# The shortest interband-transition isolator: limits and scaling

## Model and conventions

A silicon waveguide carries two guided modes with propagation constants $\beta_1(\omega)$ and $\beta_2(\omega)$ and group indices $n_{g1}=c\,d\beta_1/d\omega$ and $n_{g2}=c\,d\beta_2/d\omega$. Over a length $L$, p-n junctions are driven so that the refractive index gains a travelling perturbation: a fixed transverse profile times $\cos(\Omega t-qz)$, with $\Omega=2\pi f$. This wave transfers light from one mode to the other and shifts its frequency by $\pm\Omega$. "Interband" refers to this transfer between two optical dispersion branches.

The premises are as follows.

- Fields vary as $e^{i(\beta z-\omega t)}$, and forward means $+z$. Light of angular frequency $\omega$ and vacuum wavelength $\lambda$ enters in mode 1, from either end.
- One mode is even and the other odd about the mid-plane of the guide. The modulation profile is odd, so it couples each mode to the other and neither to itself.
- Envelopes vary slowly on the scale of a wavelength, and counter-propagating waves are not coupled.
- $\Omega\ll\omega$, and one real coupling constant $\kappa$ serves for upward and downward conversion.
- $|q|$ is much larger than $\kappa$, $\Omega n_{g1}/c$ and $\Omega n_{g2}/c$, so that each direction has one conversion channel near phase matching.
- The guide is lossless and the drive is uniform along $z$, except where a section states otherwise.

Let $n_m$ be the matrix element of the modulation profile between the two modes, expressed as an effective-index amplitude. The cosine consists of two exponentials of amplitude $n_m/2$, so

$$\kappa=\frac{\omega}{c}\,\frac{n_m}{2}=\frac{\pi n_m}{\lambda}.$$

Filters at both ends pass mode 1 and absorb mode 2. If $\eta_f$ and $\eta_b$ are the fractions of photons converted forward and backward, the transmissions are $T_f=1-\eta_f$ and $T_b=1-\eta_b$. The direction contrast is

$$C=\eta_f-\eta_b=T_b-T_f.$$

Perfect contrast means $C=1$: the forward direction is blocked and the backward direction is passed.

## The two mismatches

A forward wave has wavenumber $+\beta_1(\omega)$. The component $e^{i(qz-\Omega t)}$ of the modulation turns it into a source at frequency $\omega+\Omega$ with wavenumber $\beta_1+q$. A backward wave has wavenumber $-\beta_1(\omega)$, and the conjugate component turns it into a source at $\omega-\Omega$ with wavenumber $-(\beta_1+q)$. Measured along each wave's own direction of travel, the mismatches with mode 2 are

$$\delta_f=\beta_2(\omega+\Omega)-\beta_1(\omega)-q,\qquad \delta_b=\beta_2(\omega-\Omega)-\beta_1(\omega)-q.$$

Their difference contains neither $q$ nor any property of mode 1:

$$\Delta=\delta_f-\delta_b=\frac{2\Omega n_{g2}}{c}+\frac{\beta_2'''\,\Omega^3}{3}+\dots$$

Primes denote frequency derivatives, taken here at $\omega$. The even derivatives cancel, so group-velocity dispersion drops out. From here on we keep the first term, $\Delta=2\Omega n_{g2}/c$, with $n_{g2}>0$. Choosing $q$ to make $\delta_f=0$ leaves the backward channel with $\delta_b=-\Delta$.

## The shortest uniform device

Let $\zeta$ be the distance along the direction of travel, and normalise the envelopes so that $|a_1|^2$ and $|a_2|^2$ are photon fluxes. For a mismatch $\delta$,

$$\frac{da_1}{d\zeta}=i\kappa a_2,\qquad \frac{da_2}{d\zeta}=i\kappa a_1+i\delta a_2.$$

With $a_1(0)=1$, $a_2(0)=0$ and $s=\sqrt{\kappa^2+\delta^2/4}$, the solution is

$$a_1=e^{i\delta\zeta/2}\left(\cos s\zeta-\frac{i\delta}{2s}\sin s\zeta\right),\qquad a_2=e^{i\delta\zeta/2}\,\frac{i\kappa}{s}\sin s\zeta.$$

The converted fraction at the output is therefore

$$\eta=\frac{\kappa^2}{\kappa^2+\delta^2/4}\,\sin^2\!\left(L\sqrt{\kappa^2+\delta^2/4}\right).\tag{1}$$

Both factors in (1) are at most 1. Full forward conversion thus requires $\delta_f=0$ and $\kappa L=(m+\tfrac12)\pi$, with $m=0,1,2,\dots$ Zero backward conversion requires $L\sqrt{\kappa^2+\Delta^2/4}=j\pi$, with an integer $j\ge m+1$. Eliminating $\kappa$ gives

$$\Delta L=2\pi\sqrt{j^2-\left(m+\tfrac12\right)^2}.$$

For a given $m$ the radicand is smallest at $j=m+1$, where it equals $m+\tfrac34$. The shortest solution is $m=0$, $j=1$, for which $\Delta L=\sqrt3\,\pi$:

$$\boxed{L_0=\frac{\sqrt3\,\pi c}{2\Omega n_{g2}}=\frac{\sqrt3\,c}{4fn_{g2}}}\tag{2}$$

The coupling and index amplitude that go with it are

$$\kappa_0=\frac{\pi}{2L_0}=\frac{\Delta}{2\sqrt3},\qquad n_{m0}=\frac{\lambda}{2L_0}=\frac{2}{\sqrt3}\,n_{g2}\,\frac{\Omega}{\omega}.\tag{3}$$

In this device the backward wave puts one quarter of its photons into mode 2 at the midpoint and recovers them by the exit. Over the same distance the forward wave converts once, completely.

## Dimensional analysis and the design point

The lossless problem contains one length, $L$, and three inverse lengths, $\kappa$, $\Delta$ and $\delta_f$. The contrast therefore depends on three pure numbers:

$$u=\kappa L,\qquad x=\Delta L,\qquad y=\delta_fL.$$

The design point is $(u,x,y)=(\pi/2,\ \sqrt3\,\pi,\ 0)$. Dimensional analysis fixes the form $L_0\propto1/\Delta$, and equation (1) supplies the factor $\sqrt3\,\pi$.

With the group transit time $\tau=n_{g2}L/c$ of mode 2, the second number is $x=2\Omega\tau$. Equation (2) then says that the transit lasts $\sqrt3/4$ of a drive period. At fixed $n_{g2}$, the optical wavelength drops out of the length and enters the required index amplitude in proportion to $\lambda$.

Take $f=$ 10 GHz and $\lambda=$ 1550 nm. The photon energy, 0.800 eV, lies below the silicon band gap of 1.12 eV (compiled value, Wing 2021). For the guide we assume $n_{g2}=$ 4 and a phase-index difference $n_2-n_1=$ 0.01 at frequency $\omega$. Phase matching sets $q=(n_2-n_1)\omega/c+\Delta/2$. All device numbers below belong to this model guide.

| Quantity | Value |
|---|---|
| Backward mismatch $\Delta$ | 1.68 mm⁻¹ |
| Length $L_0$ | 3.25 mm |
| Coupling $\kappa_0$ | 0.484 mm⁻¹ |
| Index amplitude $n_{m0}$ | 2.39 × 10⁻⁴ |
| Transit time $\tau$ | 43.3 ps |
| Modulation period $2\pi/q$ | 152 µm |
| Ratio $q/\Delta$ | 24.7 |

Restoring the cubic term of $\Delta$ multiplies $L_0$ by $1-c\beta_2'''\Omega^2/(6n_{g2})$ to first order. For an assumed $\beta_2'''=$ 0.01 ps³/m the fractional change has magnitude 4.9 × 10⁻¹⁰, and it grows as $f^2$.

## Short and long guides

Hold the forward direction at full conversion, $u=\pi/2$ and $y=0$, and vary $r=x/\pi=4fn_{g2}L/c$. Then $T_f=0$, and

$$\eta_b=\frac{\sin^2\!\left(\frac{\pi}{2}\sqrt{1+r^2}\right)}{1+r^2},\qquad C=T_b=1-\eta_b.\tag{4}$$

**Short guide or slow drive, $r\ll1$.** The squared sine is $1-\pi^2r^4/16+\dots$ and the prefactor is $1-r^2+r^4-\dots$, so

$$C=r^2-\left(1-\frac{\pi^2}{16}\right)r^4+\dots\tag{5}$$

The backward light is converted almost as fully as the forward light, and the passed power falls as $(fL)^2$.

**Long guide or fast drive, $r\gg1$.** The backward conversion oscillates under the envelope

$$\eta_b\le\frac{1}{1+r^2}=\frac{1}{r^2}-\frac{1}{r^4}+\dots$$

It vanishes at $r_j=\sqrt{4j^2-1}=2j-1/(4j)+\dots$, and $r_1=\sqrt3$ is the design point.

**Crossover.** Solving (4) for $C=\tfrac12$ gives $r=$ 0.799, or $L=$ 1.50 mm in the model guide.

Beyond the first zero, write $\theta=\frac{\pi}{2}\sqrt{1+r^2}$, so that $\eta_b=(\pi/2)^2\sin^2\theta/\theta^2$. The maxima lie at $\tan\theta=\theta$ and have height $(\pi/2)^2/(1+\theta^2)$, which decreases from one to the next. The first lies at $r=$ 2.68, or $L=$ 5.02 mm, and has $\eta_b=$ 0.116. For any $L\ge L_0$ with $u=\pi/2$, backward conversion thus costs at most 0.54 dB.

How long must the guide be to pass all the backward light? The plot shows the contrast (4) and its lower envelope $r^2/(1+r^2)$ against $L$ for $f=$ 10 GHz and $n_{g2}=$ 4, with $y=0$ and with $\kappa$ adjusted at each length to keep $u=\pi/2$. The contrast rises quadratically at first and reaches 1 at $L_0=$ 3.25 mm, while the envelope is still only $\tfrac34$; beyond $L_0$ it returns to 1 at discrete lengths, with ever shallower dips between them.

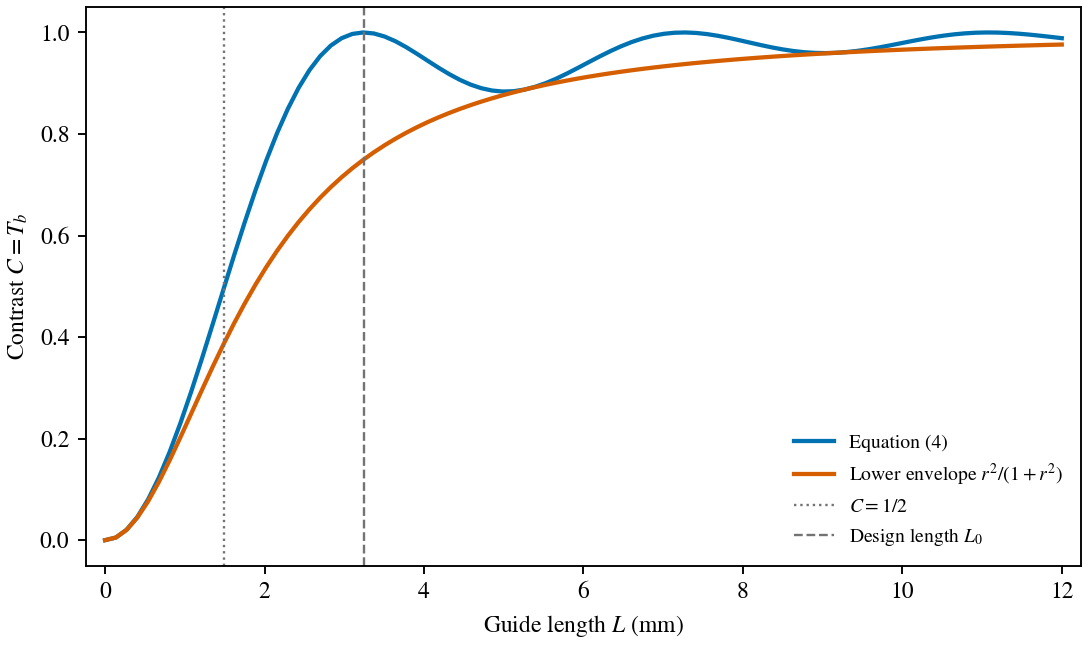

## Weak and strong coupling

Now hold $x$ fixed, with $y=0$, and vary $u$.

**Weak coupling, $u\ll1$.** Equation (1) gives $\eta_f=u^2-u^4/3+\dots$ and

$$C=u^2\left[1-\frac{\sin^2(x/2)}{(x/2)^2}\right]+O(u^4).$$

The first backward null lies at

$$x=2\sqrt{\pi^2-u^2}=2\pi-\frac{u^2}{\pi}+\dots$$

It starts from $x=2\pi$ at vanishing drive and reaches $\sqrt3\,\pi$ at $u=\pi/2$. The coupling adds to the rate $s$ of the backward oscillation and so shortens its period.

**Strong coupling, $u\gg1,\ x,\ x^2$.** The backward phase is $u+x^2/(8u)+\dots$ and the backward prefactor is $1-x^2/(4u^2)+\dots$ At the points of full forward conversion, $u=(m+\tfrac12)\pi$, these combine to

$$C=\frac{x^2}{4u^2}\left(1+\frac{x^2}{16}\right)+O(u^{-4}).$$

At fixed length, the contrast at these points of full forward conversion thus falls as $u^{-2}$.

**Crossover.** The backward prefactor in (1) equals $\tfrac12$ at $2\kappa=\Delta$. The design point has $2\kappa_0=\Delta/\sqrt3$ and lies on the side where the mismatch dominates the coupling.

## Drive frequency: loss below, index swing above

Equations (2) and (3) give $L_0\propto1/f$ and $n_{m0}\propto f$, with the product $n_{m0}L_0=\lambda/2$ fixed. Each trend leads to a crossover.

**Loss.** Let both modes have the same power attenuation coefficient $\alpha$. Both envelopes gain the factor $e^{-\alpha\zeta/2}$, so the nulls stay in place and the passed direction transmits

$$T_b=e^{-\alpha L_0}=e^{-f_\alpha/f},\qquad f_\alpha=\frac{\sqrt3\,c\,\alpha}{4n_{g2}}.$$

For $f\ll f_\alpha$ the transmission is exponentially small. For $f\gg f_\alpha$ it is $1-f_\alpha/f+\dots$ An assumed $\alpha=$ 2 cm⁻¹ for the doped guide gives $f_\alpha=$ 6.49 GHz.

**Index swing.** Let the junctions supply at most $n_m=n_{\max}$. Equation (3) can then be met up to

$$f_*=\frac{\sqrt3\,c\,n_{\max}}{2n_{g2}\lambda}.$$

Above $f_*$, full forward conversion sets the length: $L\ge\lambda/(2n_{\max})$, independent of $f$. At this length and full drive, $r=\sqrt3\,f/f_*$. By (4), the contrast is perfect at the discrete frequencies $f=f_*\sqrt{(4j^2-1)/3}$, and between them $\eta_b\le1/(1+3f^2/f_*^2)$.

An assumed $n_{\max}=$ 0.0005 gives $f_*=$ 20.9 GHz and a drive-limited length of 1.55 mm.

| $f$ (GHz) | $L_0$ (mm) | $n_{m0}$ | Loss in passed direction (dB) | Regime |
|---|---|---|---|---|
| 2 | 16.2 | 4.78 × 10⁻⁵ | 14.1 | $f<f_\alpha$ |
| 10 | 3.25 | 2.39 × 10⁻⁴ | 2.82 | $f_\alpha<f<f_*$ |
| 40 | 0.811 | 9.55 × 10⁻⁴ | 0.705 | $f>f_*$, so $n_{m0}>n_{\max}$ |

The ratio of the two crossovers is $f_*/f_\alpha=2n_{\max}/(\alpha\lambda)$, here 3.23. It contains no group index. Raising $n_{g2}$ at fixed $\alpha$ and $n_{\max}$ moves both crossovers down by the same factor.

## Tolerances near the design point

Write $u=\frac{\pi}{2}(1+\epsilon)$ and $x=\sqrt3\,\pi(1+\rho)$, and allow a small $y$. Forward, the phase in (1) departs from $\pi/2$ by $\pi\epsilon/2$ to first order, and the prefactor drops by $y^2/\pi^2$. Backward, the prefactor is $\tfrac14$ to lowest order, and the phase $\sqrt{u^2+(x-y)^2/4}$ departs from $\pi$ by $(\pi\epsilon+3\pi\rho-\sqrt3\,y)/4$. To second order in the errors,

$$T_f=\frac{\pi^2\epsilon^2}{4}+\frac{y^2}{\pi^2},\qquad \eta_b=\frac{\left(\pi\epsilon+3\pi\rho-\sqrt3\,y\right)^2}{64}.\tag{6}$$

The forward leakage is a sum of squares, so a drive-amplitude error cannot cancel a phase-matching error. In the backward conversion the errors add with their signs and can cancel.

Set a leakage limit $T_f\le T_0$ with $T_0=$ 0.01, or 20 dB of blocking. Taking one error at a time in (6) gives these bounds.

- **Drive amplitude.** The bound is $|\epsilon|\le2\sqrt{T_0}/\pi$, or 6.4 %.
- **Drive frequency.** At fixed $q$, a fractional error $\rho$ also produces $y=\sqrt3\,\pi\rho/2$. Hence $|\rho|\le2\sqrt{T_0/3}$, or 12 %.
- **Phase index.** An error $\delta n$ in $n_2-n_1$, uniform along the guide, produces $y=\pi\,\delta n/n_{m0}$. Hence $|\delta n|\le\sqrt{T_0}\,n_{m0}$, or 2.4 × 10⁻⁵.

The first two bounds are independent of the design frequency. The third grows in proportion to $f$, because a shorter guide accumulates less phase error.

## Optical bandwidth

Detune the light by an angular frequency $w$. To second order in $w$,

$$\delta_f=\frac{n_d}{c}\,w+\frac{b}{2}\,w^2,$$

where $n_d=n_{g2}(\omega+\Omega)-n_{g1}(\omega)$ and $b=\beta_2''(\omega+\Omega)-\beta_1''(\omega)$. To leading order in $T_0$, equation (6) puts the edges of the blocked band at $|\delta_f|L_0=\pi\sqrt{T_0}$. Each term, taken by itself, gives a full width in ordinary frequency:

$$B_1=\frac{4\sqrt{T_0}}{\sqrt3}\,\frac{n_{g2}}{|n_d|}\,f,\qquad B_2=\sqrt{\frac{2\sqrt{T_0}}{\pi|b|L_0}}.$$

Thus $B_1\propto f$ and $B_2\propto\sqrt f$.

To combine the terms, define $\chi=(B_1/B_2)^2$ and $v=\pm w/(\pi B_1)$, taking the sign of $n_db$. The band condition becomes $|v+\chi v^2|\le1$, and its edges are roots of two quadratics.

**Unequal group indices, $\chi<\tfrac14$.** The band around $w=0$ has width

$$B=B_1\,\frac{\sqrt{1+4\chi}-\sqrt{1-4\chi}}{4\chi}=B_1\left(1+2\chi^2+\dots\right).$$

**Nearly equal group indices, $\chi>\tfrac14$.** The minimum of the parabola, $-1/(4\chi)$, now lies within the limit, and

$$B=B_2\sqrt{1+\frac{1}{4\chi}}=B_2\left(1+\frac{1}{8\chi}+\dots\right).$$

**Crossover.** At $\chi=\tfrac14$ the band around $v=0$ merges with a second band around the other phase-matching point, $v=-1/\chi$. This happens at

$$|n_d|=c\,\sqrt{\frac{2\pi|b|\sqrt{T_0}}{L_0}}.$$

With an assumed $b=$ 1 ps²/m, the crossover lies at $|n_d|=$ 0.0042. An assumed $n_d=$ 0.2 is well above it and gives a width of 46.2 GHz. Matching the group indices, $n_d=0$, widens the band to 4.43 THz at the same length $L_0$.

## Large and small modulation wavenumber

The two-wave model omits two neighbouring waves in each direction. Forward, with $\delta_f=0$, they are:

- mode 2 at $\omega-\Omega$, coupled to $a_1$, with mismatch $2q-\Delta$;
- mode 1 at $\omega+2\Omega$, coupled to $a_2$, with mismatch $-2q+2\Omega n_{g1}/c$.

**Large $|q|$.** A side wave $a'$ with mismatch $D$, fed by an envelope $a$, obeys $da'/d\zeta=i\kappa a+iDa'$. For large $|D|$ its slowly varying part is $a'=-\kappa a/D$, which shifts the wavenumber of $a$ by $-\kappa^2/D$. To leading order, $a_1$ shifts by $-\kappa^2/(2q)$ and $a_2$ by $+\kappa^2/(2q)$, so $\delta_f$ increases by $\kappa^2/q$.

Backward, the side waves are mode 2 at $\omega+\Omega$ and mode 1 at $\omega-2\Omega$. Their mismatches are again $2q$ and $-2q$ to leading order, so $\delta_b$ increases by the same amount. The difference $\Delta$, and with it $L_0$, is unchanged at order $1/q$.

The common shift acts as an error $y=\kappa_0^2L_0/q$. By (6), it leaves a leakage at the input frequency of

$$T_f=\frac{\kappa_0^2}{4q^2},$$

which is 3.4 × 10⁻⁵ for the model guide. Raising $q$ by $\kappa_0^2/q$ cancels this term.

**Small $|q|$.** At $q=\Delta/2$, which corresponds to $n_1=n_2$, the forward downward channel is phase matched together with the upward one. At $q=0$ the modulated section is symmetric under reversal of $z$, and the contrast vanishes.

**Crossover.** With $\delta_f=0$, the mismatch of the forward downward channel is $2q-\Delta=2(n_2-n_1)\omega/c$. Its magnitude equals that of the backward mismatch, $\Delta$, at $|n_2-n_1|=n_{g2}\Omega/\omega$, here 2.1 × 10⁻⁴.

## The limit for a non-uniform drive

Equation (2) is the minimum for constant $\kappa$. Now let $\kappa(z)$ be any real profile, keeping $\delta_f=0$.

The backward wave meets the profile in reverse order. The coefficient matrix of the envelope equations is symmetric, so reversing the order transposes the transfer matrix. The two off-diagonal elements of a unitary $2\times2$ matrix have equal modulus. We may therefore compute $\eta_b$ with the profile in forward order and mismatch $-\Delta$.

Represent each pair $(a_1,a_2)$ by a unit vector on the Bloch sphere, with modes 1 and 2 at opposite poles. The coupling rotates the forward and backward vectors alike and preserves the angle between them. The mismatch rotates the backward vector about the polar axis at rate $\Delta$, so the angle grows at a rate of at most $\Delta$. Perfect contrast takes this angle from 0 to $\pi$, which requires

$$L\ge\frac{\pi}{\Delta}=\frac{L_0}{\sqrt3}.\tag{7}$$

A drive concentrated at the two ends approaches this bound. Take two sections of length $\ell=\pi/(4\kappa)$, driven by the same travelling wave and separated by an undriven gap $d$. Forward, their coupling phases add to $\pi/2$ and the conversion is full.

Backward, put $s=\sqrt{\kappa^2+\Delta^2/4}$ and $A=\cos s\ell+i(\Delta/2s)\sin s\ell$. Multiplying the three transfer matrices gives an output amplitude in mode 2 proportional to $\mathrm{Re}\,(Ae^{i\Delta d/2})$. For $\kappa>\kappa_0$ its first zero lies at

$$\Delta\,d=\pi-2\arctan\!\left(\frac{\Delta}{2s}\tan s\ell\right).$$

As $\kappa\to\kappa_0$ the gap closes and the total length $L=2\ell+d$ returns to $L_0$. For $\kappa\gg\Delta$ we have $\tan s\ell\to1$, and

$$L=\frac{\pi}{\Delta}+\left(\frac{\pi}{2}-1\right)\frac{1}{\kappa}+\dots$$

For the model guide at 10 GHz, the bound (7) is 1.87 mm. With the assumed $n_{\max}$, two sections of 0.775 mm around a gap of 0.916 mm give perfect contrast in a total length of 2.47 mm, against 3.25 mm for the uniform drive.